## How does a trapped electron on a Ti³⁺–Ti⁴⁺ pair respond to changed parameters?

**Question.** I model one extra electron shared by two equivalent Ti sites in a memory oxide. My assumed parameters are a polaron binding energy $E_p=$ 0.5 eV, a transfer integral of magnitude $t=$ 0.2 eV and a bare vibrational quantum $\hbar\omega_0=$ 40 meV. What happens to the charge imbalance, the barrier between the sites and the vibration if I make one of these changes at a time?

- (a) $t$ rises to 0.24 eV.
- (b) Stronger coupling raises $E_p$ to 0.6 eV, with springs and masses fixed.
- (c) The vibrating mass grows by a factor 1.1, with springs and coupling fixed.
- (d) $t$ rises to 0.6 eV.

**Answer.** Treat the lattice as classical and keep the electron in its lower adiabatic state.

**The energy sheet**

Let site $i$ have distortion $x_i$, mass $M$, elastic energy $Kx_i^2/2$ and electronic energy $-Ax_i$. Then $\omega_0^2=K/M$, and an electron fixed on one site gains $E_p=(A^2/K)/2$. Relax $x_1+x_2$ to $A/K$ and write $x_1-x_2=(A/K)u$. The electron then has site energies $\mp E_pu$ and transfer element $-t$, so

$$E(u)=-\frac{E_p}{2}+\frac{E_pu^2}{2}-\sqrt{t^2+E_p^2u^2}.$$

Setting $E'(u)=0$ gives $u=0$ or $\sqrt{t^2+E_p^2u^2}=E_p$. The second condition has nonzero real solutions if $t<E_p$. They are two wells with

$$|n_1-n_2|=|u|=s=\sqrt{1-t^2/E_p^2},\qquad E_{\min}=-E_p-\frac{t^2}{2E_p}.$$

The barrier top is $E(0)=-E_p/2-t$, so the barrier is

$$B=\frac{(E_p-t)^2}{2E_p}.$$

The kinetic energy is $E_p\dot u^2/(2\omega_0^2)$, hence $\omega^2=\omega_0^2E''/E_p$. This gives $\omega=\omega_0s$ in each well. For $t>E_p$ there is one well at $u=0$, with $\omega=\omega_0\sqrt{1-E_p/t}$.

**Prediction by reasoning**

**(a)** Transfer lowers the shared state at the top at rate 1, but the wells at the smaller rate $t/E_p$. The barrier falls: $\delta B\approx-(1-t/E_p)\,\delta t=$ −24 meV.

**(b)** Raising $E_p$ lowers the top at rate $1/2$ and the wells at the larger rate $1-t^2/(2E_p^2)$. The barrier rises: $\delta B\approx(1-t^2/E_p^2)\,\delta E_p/2=$ 42 meV.

Since $s$ depends on $t/E_p$ alone, the equal fractional increases in (a) and (b) shift it oppositely, by about ∓0.0349 to first order. The frequency follows $s$.

**(c)** Mass does not enter $E(u)$. Imbalance and barrier stay put, while the frequency falls as $M^{-1/2}$.

**(d)** Now $t>E_p$, so the two wells have merged. The electron is shared equally and the barrier is gone. Along the way $\omega$ drops to zero at $t=E_p$, then rises again.

The plot below shows the energy sheet measured from its value at $u=0$, for the starting values $E_p=$ 0.5 eV and $t=$ 0.2 eV and for each change made alone. The depth of the wells below zero is the barrier $B$, and their positions give the imbalance $\lvert n_1-n_2\rvert$. The wells become shallower and move inward in (a), deepen and move outward in (b), and give way to a single minimum at $u=0$ in (d).

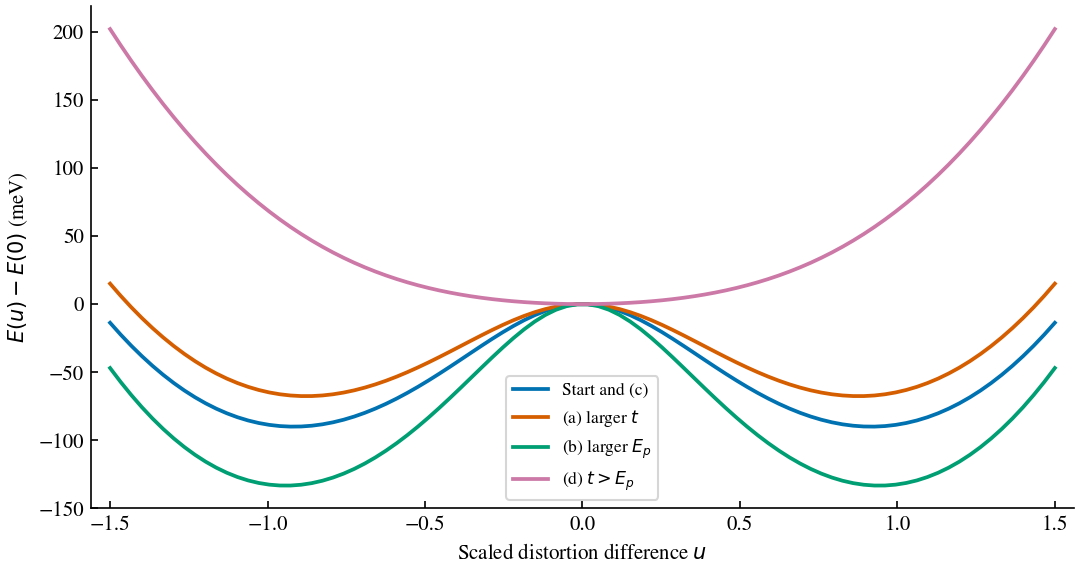

**Calculation**

| Case | $\lvert n_1-n_2\rvert$ | $B$ (meV) | $\hbar\omega$ (meV) |
|---|---:|---:|---:|
| Start | 0.917 | 90 | 36.7 |
| (a) larger $t$ | 0.877 | 67.6 | 35.1 |
| (b) larger $E_p$ | 0.943 | 133 | 37.7 |
| (c) larger mass | 0.917 | 90 | 35.0 |
| (d) $t>E_p$ | 0 | none | 16.3 |

The full barrier changes are −22.4 meV in (a) and 43.3 meV in (b), with the predicted signs. In both cases the barrier changes by a larger fraction than the imbalance does.

For (d), the slope used in (a) would give $\delta B=$ −240 meV, a drop larger than the starting barrier. So compare $t$ with $E_p$ first, and use the slopes for small changes within the double-well regime.